# Cumulant kernel of a core level from the real-time density response

## Problem

A core electron is removed at $t=0$, and the valence electrons move thereafter in the potential $V(\mathbf r)$ of the hole. Let $\delta\rho(\mathbf r,t)$ be the change of their density to first order in $V$, and define

$$\Delta(t)=\int V(\mathbf r)\,\delta\rho(\mathbf r,t)\,d^3r . \tag{1}$$

**(a)** Write the core Green's function in cumulant form, express the second-order cumulant through a kernel $\beta(\omega)$, and find the spectral function.

**(b)** Find $\Delta(t)$ in linear response.

**(c)** Obtain $\beta(\omega)$ from $\Delta(t)$, and relate the time average of $\Delta$ to the relaxation energy.

**(d)** Show that the results hold to all orders in $V$ when the valence excitations are linearly coupled bosons.

**(e)** Find the effect of a Gaussian time window and of a record of finite length.

**(f)** Apply the method to a spherical-shell model of the C 1s hole in C$_{60}$.

## Premises and conventions

Hartree atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that frequencies are energies. The operator $\hat\rho(\mathbf r)$ is the number density of the valence electrons. The real function $V(\mathbf r)$ is the potential energy of one valence electron in the field of the hole, and it is negative where the hole attracts. The step function is $\theta(t)$.

**P1. Static hole.** There is one core spin-orbital, with energy $\varepsilon_c$ and annihilation operator $c$. Its occupation is conserved, so the hole neither moves nor decays. The Hamiltonian is

$$H=\varepsilon_c\,c^\dagger c+H_v+c\,c^\dagger\,\hat V,\qquad \hat V=\int V(\mathbf r)\,\hat\rho(\mathbf r)\,d^3r . \tag{2}$$

Here $H_v$ is the valence Hamiltonian in the presence of the filled core, with the interactions among the valence electrons included and the nuclei fixed. Both $H_v$ and $\hat V$ commute with $c$. The factor $cc^\dagger$ equals 1 when the core orbital is empty and 0 when it is filled.

**P2. Initial state.** $H_v$ has discrete eigenstates $|n\rangle$ with energies $E_n$. The ground state $|0\rangle$ is nondegenerate, and the excitation energies obey $\omega_n=E_n-E_0\ge\omega_1>0$ for $n\ge1$. The initial state $|\Psi\rangle$ has the core filled and the valence electrons in $|0\rangle$.

**P3. Finite fluctuation.** With $\bar V=\langle0|\hat V|0\rangle$ and $\hat v=\hat V-\bar V$, the variance $\langle0|\hat v^2|0\rangle$ is finite.

**P4. Order of the expansion.** The density is kept to first order in $V$ and the cumulant to second order. Where orders are counted, $\hat v$ is replaced by $\lambda\hat v$, and $\lambda=1$ is set at the end.

Define the couplings $g_n=|\langle n|\hat v|0\rangle|$ and the kernel

$$\beta(\omega)=\sum_{n\ge1}g_n^2\,\delta(\omega-\omega_n). \tag{3}$$

Two of its moments will be needed:

$$E_r=\int_0^\infty\frac{\beta(\omega)}{\omega}\,d\omega=\sum_{n\ge1}\frac{g_n^2}{\omega_n},\qquad a=\int_0^\infty\frac{\beta(\omega)}{\omega^2}\,d\omega=\sum_{n\ge1}a_n,\qquad a_n=\frac{g_n^2}{\omega_n^2}. \tag{4}$$

Completeness gives $\sum_n g_n^2=\langle0|\hat v^2|0\rangle$. By P2 and P3, therefore, $E_r\le\langle0|\hat v^2|0\rangle/\omega_1$ and $a\le\langle0|\hat v^2|0\rangle/\omega_1^2$ are finite. All sums over $n$ below run over $n\ge1$.

## Solution

### (a) The cumulant and its kernel

**Step 1. Reduction to a valence amplitude.** The retarded Green's function of the core orbital is

$$G(t)=-i\theta(t)\,\langle\Psi|\,c(t)\,c^\dagger+c^\dagger c(t)\,|\Psi\rangle,\qquad c(t)=e^{iHt}c\,e^{-iHt}.$$

The first term vanishes because the core is filled, $c^\dagger|\Psi\rangle=0$. In the second term, the right-hand exponential acts on $|\Psi\rangle$ and gives the phase $e^{-i(\varepsilon_c+E_0)t}$. The operator $c$ then empties the core, so that the left-hand exponential acts with $H_v+\bar V+\hat v$. Collecting the constants gives

$$G(t)=-i\theta(t)\,e^{-i\tilde\varepsilon t}\,e^{C(t)},\qquad e^{C(t)}=\langle0|e^{i(H_v-E_0+\hat v)t}|0\rangle,\qquad \tilde\varepsilon=\varepsilon_c-\bar V . \tag{5}$$

This defines the cumulant $C(t)$, with the branch of the logarithm fixed by $C(0)=0$. The energy $\tilde\varepsilon$ is the core level with the valence electrons frozen in $|0\rangle$.

**Step 2. Expansion to second order.** Introduce

$$U(t)=e^{i(H_v+\hat v)t}e^{-iH_vt},\qquad \hat v(t)=e^{iH_vt}\,\hat v\,e^{-iH_vt}.$$

Then $e^{C(t)}=\langle0|U(t)|0\rangle$. Differentiation gives $dU/dt=iU(t)\hat v(t)$ with $U(0)=1$, and two iterations of this equation give

$$U(t)=1+i\int_0^t dt_1\,\hat v(t_1)-\int_0^t dt_1\int_0^{t_1}dt_2\,\hat v(t_2)\,\hat v(t_1)+\dots$$

The first-order term has zero expectation value, since $\langle0|\hat v|0\rangle=0$. The second-order term of the logarithm is therefore the second-order term of $\langle0|U|0\rangle$ itself. Inserting the eigenstates of $H_v$ between the two operators gives the correlation function

$$\langle0|\hat v(t_2)\,\hat v(t_1)|0\rangle=\sum_n g_n^2\,e^{i\omega_n(t_1-t_2)} . \tag{6}$$

For one frequency the double integral is

$$-\int_0^t dt_1\int_0^{t_1}dt_2\,e^{i\omega(t_1-t_2)}=-\int_0^t\frac{e^{i\omega t_1}-1}{i\omega}\,dt_1=\frac{e^{i\omega t}-i\omega t-1}{\omega^2}.$$

Summing over $n$ and using the definition (3),

$$C(t)=\int_0^\infty\frac{\beta(\omega)}{\omega^2}\left(e^{i\omega t}-i\omega t-1\right)d\omega . \tag{7}$$

Thus $\beta$ is the kernel of the second-order cumulant.

**Step 3. The spectral function.** With the moments (4), Eq. (7) reads

$$C(t)=-a-iE_rt+\sum_n a_n e^{i\omega_nt}.$$

Define $G(E)=\int G(t)\,e^{i(E+i0)t}dt$ and $A(E)=-\pi^{-1}\,\mathrm{Im}\,G(E)$. A term $-i\theta(t)e^{-iE't}$ in $G(t)$ transforms into $1/(E-E'+i0)$ and contributes $\delta(E-E')$ to $A$. Expanding the exponential of the last sum in $C(t)$ in powers gives

$$A(E)=Z\sum_{k=0}^\infty\frac1{k!}\sum_{n_1,\dots,n_k}a_{n_1}\cdots a_{n_k}\,\delta\!\left(E-\tilde\varepsilon-E_r+\omega_{n_1}+\dots+\omega_{n_k}\right),\qquad Z=e^{-a}. \tag{8}$$

The term $k=0$ is the main line, of weight $Z$, at $E=\tilde\varepsilon+E_r$. The binding energy is $-E$, so the main line is less bound than the frozen level by $E_r$. The terms with $k\ge1$ are satellites, displaced from the main line to higher binding energy by sums of excitation energies.

The terms of order $k$ have the total weight $e^{-a}a^k/k!$, and these weights add up to 1. Because $e^{C}$ is a product over $n$, the number of times that the frequency $\omega_n$ occurs follows a Poisson distribution with mean $a_n$. The mean displacement of the whole spectrum from the main line is then $\sum_n a_n\omega_n=E_r$, and the centroid of $A$ stays at $\tilde\varepsilon$.

**Step 4. The meaning of $E_r$.** By P2, nondegenerate perturbation theory applies to the ground state of $H_v+\lambda\hat v$. Its energy is

$$E_0(\lambda)=E_0-\lambda^2\sum_n\frac{g_n^2}{\omega_n}+O(\lambda^3)=E_0-\lambda^2E_r+O(\lambda^3). \tag{9}$$

Hence $E_r$ is the relaxation energy: the amount, counted positive, by which the valence system lowers its energy when it adjusts to the hole.

### (b) The response to the switched-on potential

**Step 5. First-order density.** For $t>0$ the valence state evolves from $|0\rangle$ under $H_v+\bar V+\lambda\hat v$. The constant $\bar V$ contributes an overall phase and drops out of expectation values. In the interaction picture,

$$|\psi(t)\rangle=|0\rangle-i\lambda\int_0^t dt'\,\hat v(t')|0\rangle+O(\lambda^2).$$

Take the expectation value of $\hat\rho(\mathbf r,t)=e^{iH_vt}\hat\rho(\mathbf r)e^{-iH_vt}$ in this state. The corrections to the ket and to the bra combine into a commutator, and the coefficient of $\lambda$ is

$$\delta\rho(\mathbf r,t)=-i\int_0^t dt'\,\langle0|[\hat\rho(\mathbf r,t),\hat v(t')]|0\rangle=\int_0^t dt'\int d^3r'\,\chi(\mathbf r,\mathbf r';t-t')\,V(\mathbf r'). \tag{10}$$

This is the Kubo formula, with the retarded density response function

$$\chi(\mathbf r,\mathbf r';\tau)=-i\theta(\tau)\,\langle0|[\hat\rho(\mathbf r,\tau),\hat\rho(\mathbf r',0)]|0\rangle .$$

Since $H_v$ contains the interactions among the valence electrons, $\chi$ is the response of the interacting system, and $V$ in Eq. (10) is the unscreened potential of the hole.

**Step 6. Projection on the potential.** Multiply Eq. (10) by $V(\mathbf r)$ and integrate over $\mathbf r$. The density operator becomes $\hat V(t)$, which can be replaced by $\hat v(t)$ inside the commutator. With $\tau=t-t'$,

$$\Delta(t)=\int_0^t\chi_V(\tau)\,d\tau,\qquad \chi_V(\tau)=-i\theta(\tau)\,\langle0|[\hat v(\tau),\hat v(0)]|0\rangle .$$

Equation (6) supplies both orderings of the operators. For $\tau>0$,

$$\chi_V(\tau)=-i\sum_n g_n^2\left(e^{-i\omega_n\tau}-e^{i\omega_n\tau}\right)=-2\sum_n g_n^2\sin\omega_n\tau . \tag{11}$$

The sum converges uniformly by P3 and can be integrated term by term:

$$\Delta(t)=-2\sum_n\frac{g_n^2}{\omega_n}\left(1-\cos\omega_nt\right)=-2\int_0^\infty\frac{\beta(\omega)}{\omega}\left(1-\cos\omega t\right)d\omega . \tag{12}$$

The signal is real, starts from $\Delta(0)=0$, and obeys $-4E_r\le\Delta(t)\le0$. It contains the same frequencies and couplings as the cumulant (7), because both follow from the correlation function (6).

**Step 7. Relation to the screened interaction.** The transform of Eq. (11), with the factor $e^{i(\omega+i0)\tau}$, is

$$\chi_V(\omega)=\sum_n g_n^2\left[\frac1{\omega-\omega_n+i0}-\frac1{\omega+\omega_n+i0}\right].$$

For $\omega>0$ the second term has no imaginary part, so

$$\beta(\omega)=-\frac1\pi\,\mathrm{Im}\,\chi_V(\omega),\qquad \omega>0. \tag{13}$$

Now let $V$ be the Coulomb potential of a core orbital $\phi_c$, that is, $V(\mathbf r)=-\int u(\mathbf r-\mathbf r')|\phi_c(\mathbf r')|^2d^3r'$ with $u(\mathbf r)=1/|\mathbf r|$. The retarded screened interaction is defined by $W=u+u\chi u$. The two minus signs in $V\chi V$ cancel, and

$$\chi_V(\omega)=\iint|\phi_c(\mathbf r)|^2\,[W-u](\mathbf r,\mathbf r';\omega)\,|\phi_c(\mathbf r')|^2\,d^3r\,d^3r' .$$

The kernel is thus $-1/\pi$ times the imaginary part of the core matrix element of $W-u$.

### (c) Inversion and time average

**Step 8. The one-sided transform.** The signal (12) does not decay, so its Fourier integral is defined with a factor $e^{-\eta t}$ and the limit $\eta\to0^+$. Because $\Delta$ is real, the real part of the transform is a cosine transform. Two elementary relations are needed:

$$2\cos\omega_nt\,\cos\omega t=\cos(\omega-\omega_n)t+\cos(\omega+\omega_n)t,$$

$$\int_0^\infty e^{-\eta t}\cos xt\,dt=\pi L_\eta(x),\qquad L_\eta(x)=\frac1\pi\,\frac{\eta}{x^2+\eta^2}.$$

The $n$th term of the damped integrand is bounded by $4(g_n^2/\omega_n)e^{-\eta t}$. These bounds have a finite sum and integral, so summation and integration can be exchanged:

$$\frac\omega\pi\,\mathrm{Re}\int_0^\infty\Delta(t)\,e^{-i\omega t-\eta t}dt=\omega\sum_n\frac{g_n^2}{\omega_n}\Big[L_\eta(\omega-\omega_n)+L_\eta(\omega+\omega_n)-2L_\eta(\omega)\Big]. \tag{14}$$

**Step 9. The limit.** The Lorentzian $L_\eta$ has unit area and tends to the delta function as a distribution. The three terms in Eq. (14) behave as follows.

- The first gives $g_n^2(\omega/\omega_n)\,\delta(\omega-\omega_n)=g_n^2\,\delta(\omega-\omega_n)$, whose sum is $\beta(\omega)$.
- The second gives $-g_n^2\,\delta(\omega+\omega_n)$, which vanishes for $\omega>0$.
- The third comes from the constant part of $\Delta$ and gives $-2E_r\,\omega\,\delta(\omega)=0$.

The limit is the odd function $\beta(\omega)-\beta(-\omega)$. On the positive axis this is the required result:

$$\boxed{\;\beta(\omega)=\frac\omega\pi\lim_{\eta\to0^+}\mathrm{Re}\int_0^\infty\Delta(t)\,e^{-i\omega t-\eta t}\,dt,\qquad\omega>0.\;} \tag{15}$$

Inserted in Eqs. (7) and (8), it determines the cumulant and the spectrum relative to $\tilde\varepsilon$ from the single real function $\Delta(t)$.

**Step 10. The time average.** Averaging Eq. (12) over an interval of length $T$ gives

$$\bar\Delta_T=\frac1T\int_0^T\Delta(t)\,dt=-2E_r+\frac2T\sum_n a_n\sin\omega_nT .$$

Since $|\sin\omega_nT|\le1$,

$$\left|\bar\Delta_T+2E_r\right|\le\frac{2a}{T}, \tag{16}$$

and therefore

$$\boxed{\;\lim_{T\to\infty}\bar\Delta_T=-2E_r .\;} \tag{17}$$

**Step 11. Origin of the factor 2.** The Hellmann–Feynman theorem applied to Eq. (9) gives $\langle\hat v\rangle=dE_0(\lambda)/d\lambda=-2\lambda E_r+O(\lambda^2)$ in the relaxed ground state. The signal therefore oscillates about the interaction energy of the relaxed state, $-2E_r$. The total energy shift of that state is $-E_r$, so its valence energy $\langle H_v\rangle$ lies $E_r$ above $E_0$. Half of the interaction energy gained is spent on deforming the valence system.

After the sudden switch, the conserved energy $\langle H_v+\hat v\rangle$ keeps its initial value $E_0$. The evolving state thus lies $E_r$ above the relaxed ground state. This excess equals the mean displacement of the whole spectrum from the main line, found in Step 3.

The same factor appears in the phase of the Green's function. Differentiating Eq. (7) gives $dC/dt=i\int_0^\infty(\beta/\omega)(e^{i\omega t}-1)\,d\omega$. By Eq. (12), the imaginary part of this derivative is $\Delta/2$, so

$$\mathrm{Im}\,C(t)=\frac12\int_0^t\Delta(t')\,dt' . \tag{18}$$

The phase of $e^{C}$ changes at the mean rate $-E_r$, which is the shift of the binding energy of the main line found in Step 3.

### (d) Linearly coupled bosons

**Step 12. The model.** Replace P4 by the premise that the valence system consists of a finite number of harmonic modes and that the hole couples linearly to them:

$$H_v-E_0=\sum_q\omega_q\,b_q^\dagger b_q,\qquad \hat v=\sum_q g_q\,(b_q+b_q^\dagger),\qquad [b_q,b_{q'}^\dagger]=\delta_{qq'} . \tag{19}$$

The phases of the $b_q$ are chosen so that $g_q\ge0$. Acting on the ground state, $\hat v$ creates one boson, and Eq. (3) becomes $\beta(\omega)=\sum_q g_q^2\,\delta(\omega-\omega_q)$.

**Step 13. The signal to all orders.** With the hole present, the Heisenberg equation is $i\,db_q/dt=\omega_qb_q+g_q$. It is linear, and its solution with $\langle b_q\rangle=0$ at $t=0$ is

$$\langle b_q\rangle_t=-\frac{g_q}{\omega_q}\left(1-e^{-i\omega_qt}\right).$$

Hence

$$\langle\hat v\rangle_t=2\sum_q g_q\,\mathrm{Re}\langle b_q\rangle_t=-2\sum_q\frac{g_q^2}{\omega_q}\left(1-\cos\omega_qt\right),$$

which is Eq. (12), obtained without an expansion.

**Step 14. The cumulant to all orders.** The shifted operators $B_q=b_q+g_q/\omega_q$ obey the same commutation relations as the $b_q$. Completing the square gives

$$H_v-E_0+\hat v=\sum_q\omega_q\,B_q^\dagger B_q-E_r .$$

The initial state satisfies $B_q|0\rangle=(g_q/\omega_q)|0\rangle$, so it is a coherent state of the shifted oscillators. It contains $k$ quanta of mode $q$ with probability $e^{-a_q}a_q^k/k!$, where $a_q=g_q^2/\omega_q^2$. The amplitude in Eq. (5) is then

$$e^{C(t)}=e^{-iE_rt}\prod_q\sum_{k=0}^\infty e^{-a_q}\frac{a_q^k}{k!}\,e^{ik\omega_qt}=\exp\Big[-iE_rt+\sum_q a_q\left(e^{i\omega_qt}-1\right)\Big].$$

The exponent is Eq. (7), so all cumulants beyond the second vanish.

**Range of validity.** Under P1–P3, Eqs. (15) and (17) connect the first-order density response with the second-order cumulant and the second-order relaxation energy. For the Hamiltonian (19) they hold, together with the spectrum (8), at any coupling strength.

### (e) A windowed record of finite length

**Step 15. Gaussian window.** Replace $e^{-\eta t}$ by $e^{-\sigma^2t^2/2}$ and define

$$\beta_\sigma(\omega)=\frac\omega\pi\int_0^\infty\Delta(t)\,e^{-\sigma^2t^2/2}\cos\omega t\,dt . \tag{20}$$

The cosine transform of the window is

$$\int_0^\infty e^{-\sigma^2t^2/2}\cos xt\,dt=\pi\,\Gamma_\sigma(x),\qquad \Gamma_\sigma(x)=\frac{e^{-x^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}.$$

Step 8 can be repeated with $\Gamma_\sigma$ in place of $L_\eta$:

$$\beta_\sigma(\omega)=\omega\sum_n\frac{g_n^2}{\omega_n}\Big[\Gamma_\sigma(\omega-\omega_n)+\Gamma_\sigma(\omega+\omega_n)-2\Gamma_\sigma(\omega)\Big]. \tag{21}$$

As $\omega\to0$, the ratio $\beta_\sigma/\omega$ tends to $2\sum_n(g_n^2/\omega_n)[\Gamma_\sigma(\omega_n)-\Gamma_\sigma(0)]$, which is negative. The integral of $\beta_\sigma/\omega^2$ therefore diverges logarithmically at its lower end. We accordingly read the line weights from $\beta_\sigma$ first and form $a$ from them.

**Step 16. Line weights.** Merge levels of equal frequency into one line, whose $g_n^2$ is the sum of their squared couplings. Define the weight read from the record as $\gamma_n=\sqrt{2\pi}\,\sigma\,\beta_\sigma(\omega_n)$. Equation (21) gives

$$\gamma_n=\sum_m g_m^2\,\frac{\omega_n}{\omega_m}\Big[e^{-(\omega_n-\omega_m)^2/2\sigma^2}+e^{-(\omega_n+\omega_m)^2/2\sigma^2}-2e^{-\omega_n^2/2\sigma^2}\Big]. \tag{22}$$

The first exponential with $m=n$ contributes $g_n^2$. Every other term vanishes as $\sigma\to0$, so $\gamma_n\to g_n^2$.

**Step 17. Truncation.** Let the record end at $t=T$. Since $|\Delta|\le4E_r$, the omitted part of the integral (20) changes $\gamma_n$ by at most

$$\sqrt{2\pi}\,\sigma\,\frac{\omega_n}{\pi}\,4E_r\int_T^\infty e^{-\sigma^2t^2/2}dt=4\,\omega_nE_r\,\mathrm{erfc}\!\left(\frac{\sigma T}{\sqrt2}\right). \tag{23}$$

### (f) Numerical illustration: a shell model of the C 1s hole in C$_{60}$

**Step 18. The model.** The valence electrons are represented by a charged fluid on a sphere, with a rigid neutralising background. The fluid moves by irrotational displacements, and its energy consists of the kinetic and Coulomb energies taken to second order in the displacement. The parameters are assumed, and all results below belong to this model.

- The assumed radius $R$ is 0.35 nm.
- The assumed number of electrons $N$ is 240, four for each atom. The areal density is $\rho_0=N/4\pi R^2$.
- The 1s hole is a unit positive point charge at an assumed distance $d$ of 0.05 nm inside the sheet. We write $s=1-d/R$.
- Density waves are kept up to an assumed angular momentum $l_{\max}$ of 6. This is the largest value for which the number of modes, $(l_{\max}+1)^2-1$, does not exceed the 60 atoms.

**Step 19. The modes.** Expand the change of areal density in real orthonormal spherical harmonics, as $\sum_{lm}y_{lm}Y_{lm}$. Conservation of the electron number excludes $l=0$.

Let $\nabla_S$ be the gradient on the sphere, so that $\nabla_S^2Y_{lm}=-l(l+1)Y_{lm}/R^2$. A displacement $\boldsymbol\xi$ changes the density by $-\rho_0\nabla_S\cdot\boldsymbol\xi$, and the displacement that produces $y_{lm}Y_{lm}$ is

$$\boldsymbol\xi=\frac{R^2\,y_{lm}}{\rho_0\,l(l+1)}\,\nabla_SY_{lm}.$$

Integration by parts over the surface gives $\int|\nabla_SY_{lm}|^2dA=l(l+1)$. The kinetic energy $\tfrac12\rho_0\int|\dot{\boldsymbol\xi}|^2dA$ is therefore $\tfrac12M_l\,\dot y_{lm}^2$, with $M_l$ given below.

By the multipole expansion of the Coulomb interaction, the same density wave creates the potential energy $4\pi R\,y_{lm}Y_{lm}/(2l+1)$ for an electron on the sheet. Half the surface integral of this potential energy times the density wave is $\tfrac12K_l\,y_{lm}^2$. The two coefficients and the plasmon frequencies are

$$M_l=\frac{R^4}{\rho_0\,l(l+1)},\qquad K_l=\frac{4\pi R^3}{2l+1},\qquad \omega_l^2=\frac{K_l}{M_l}=\frac{N}{R^3}\,\frac{l(l+1)}{2l+1}. \tag{24}$$

**Step 20. The coupling.** Place the hole on the polar axis, at radius $sR$, and let $\vartheta$ be the polar angle. The generating function of the Legendre polynomials gives, on the sheet,

$$V(\vartheta)=-\frac{1}{R\sqrt{1-2s\cos\vartheta+s^2}}=-\frac1R\sum_{l=0}^\infty s^lP_l(\cos\vartheta).$$

The modes with $m\ne0$ do not couple to this axially symmetric potential. With $P_l=\sqrt{4\pi/(2l+1)}\,Y_{l0}$,

$$\hat v=\sum_{l=1}^{l_{\max}}f_l\,y_{l0},\qquad f_l=\int V\,Y_{l0}\,dA=-R\,s^l\sqrt{\frac{4\pi}{2l+1}},\qquad \frac{f_l^2}{K_l}=\frac{s^{2l}}{R}.$$

Quantising each oscillator by $y_{l0}=-(b_l+b_l^\dagger)/\sqrt{2M_l\omega_l}$ brings the model to the form (19), so part (d) applies. The squared couplings and, by a geometric sum, the relaxation energy are

$$g_l^2=\frac{f_l^2}{2M_l\omega_l}=\frac{\omega_l\,s^{2l}}{2R},\qquad E_r=\frac{s^2\left(1-s^{2l_{\max}}\right)}{2R\,(1-s^2)}. \tag{25}$$

**Step 21. The signal.** For $t>0$ the mean amplitudes obey $M_l\ddot y_{l0}+K_ly_{l0}=-f_l$ and start from rest. The solution is $y_{l0}=-(f_l/K_l)(1-\cos\omega_lt)$, and $\Delta=\sum_lf_ly_{l0}$ becomes

$$\Delta(t)=-\frac1R\sum_{l=1}^{l_{\max}}s^{2l}\left(1-\cos\omega_lt\right). \tag{26}$$

In atomic units $R$ is 6.61, and $s$ is 0.857. Equation (26) gives −14.5 eV at 0.05 fs and −7.43 eV at 0.2 fs.

**Step 22. The kernel from the record.** Take a record of length $T$ = 4 fs and a window with $\sigma$ = 1 eV. Insert the signal (26) in Eq. (20), integrate numerically up to $T$ at each frequency $\omega_l$, and form $\gamma_l$. The table compares these weights with the squared couplings (25). Its last two columns are computed from $g_l^2$.

| $l$ | $\omega_l$ (eV) | $\gamma_l$ from the record (eV²) | $g_l^2$ from Eq. (25) (eV²) | $a_l$ | $Za_l$ |
|---|---|---|---|---|---|
| 1 | 20.2 | 30.58 | 30.58 | 0.0747 | 0.0627 |
| 2 | 27.1 | 30.14 | 30.14 | 0.0409 | 0.0343 |
| 3 | 32.4 | 26.47 | 26.47 | 0.0251 | 0.0211 |
| 4 | 36.9 | 22.15 | 22.14 | 0.0162 | 0.0136 |
| 5 | 40.9 | 18.05 | 18.02 | 0.0108 | 0.00903 |
| 6 | 44.5 | 14.44 | 14.41 | 0.00726 | 0.00610 |

The largest relative difference between $\gamma_l$ and $g_l^2$ is 0.20 percent. It occurs at $l=6$ and is accounted for by the overlap with the line $l=5$ in Eq. (22). The truncation bound (23) is at most 1.0 × 10⁻⁶ eV² for the six lines.

**Step 23. The relaxation energy.** Equation (25) gives $E_r$ = 4.801 eV. The weights read from the record give $\sum_l\gamma_l/\omega_l$ = 4.802 eV.

The numerical average of the signal over the record is $\bar\Delta_T$ = −9.599 eV, to be compared with $-2E_r$ = −9.601 eV. The two differ by 0.0024 eV, within the bound $2a/T$ = 0.058 eV of Eq. (16).

The time $t$ runs over the first part of the record in the figure, which shows the signal (26) and its average from 0 to $t$ for $R$ = 0.35 nm, $N$ = 240, $d$ = 0.05 nm and $l_{\max}$ = 6. The signal falls from zero, overshoots $-2E_r$ = −9.60 eV and keeps oscillating about this value without decay as the six plasmons beat against one another. Its average settles on $-2E_r$, with a deviation that stays within the bound $2a/t$.

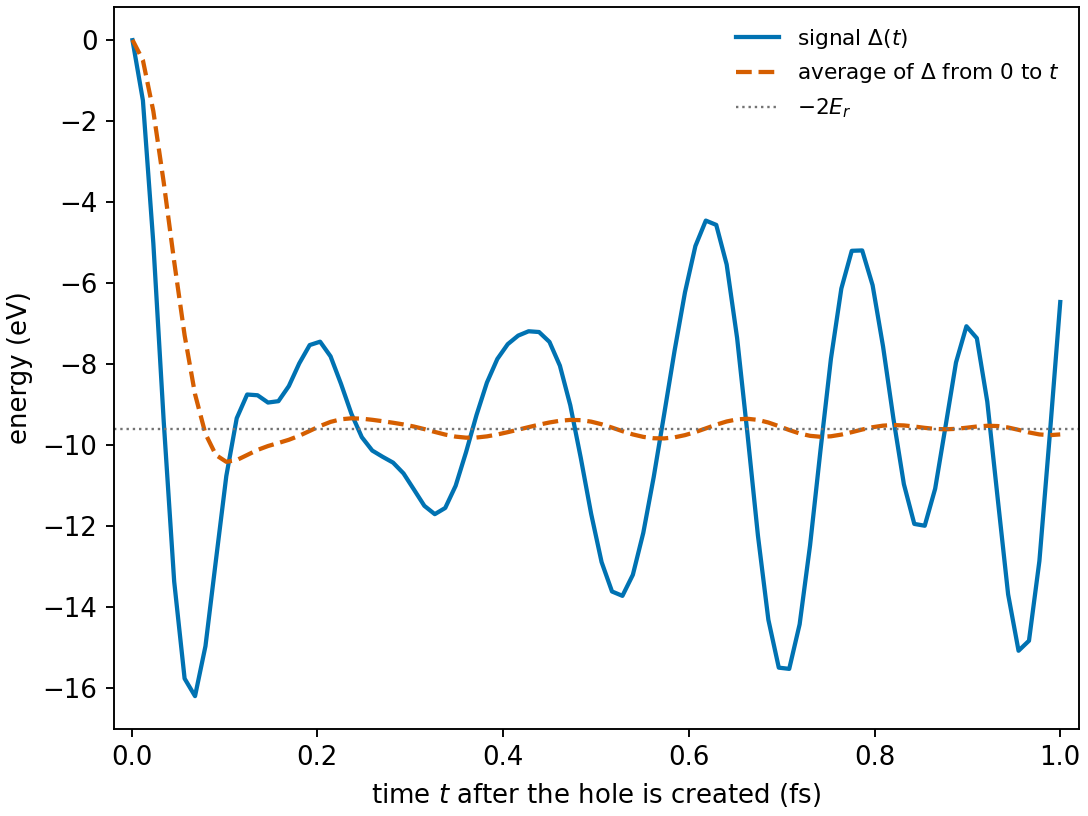

**Step 24. The spectrum.** The mean number of plasmons excited is $a$ = 0.1750 from the couplings and $\sum_l\gamma_l/\omega_l^2$ = 0.1750 from the record. By Eq. (8), the main C 1s line of the model has the weight $Z$ = 0.839, and its binding energy is 4.80 eV below that of the frozen level.

The six one-plasmon satellites lie between 20.2 eV and 44.5 eV from the main line, on the side of higher binding energy, and carry the total weight $Za$ = 0.147. The remaining weight, $1-Z(1+a)$ = 0.0136, belongs to the satellites with two or more plasmons.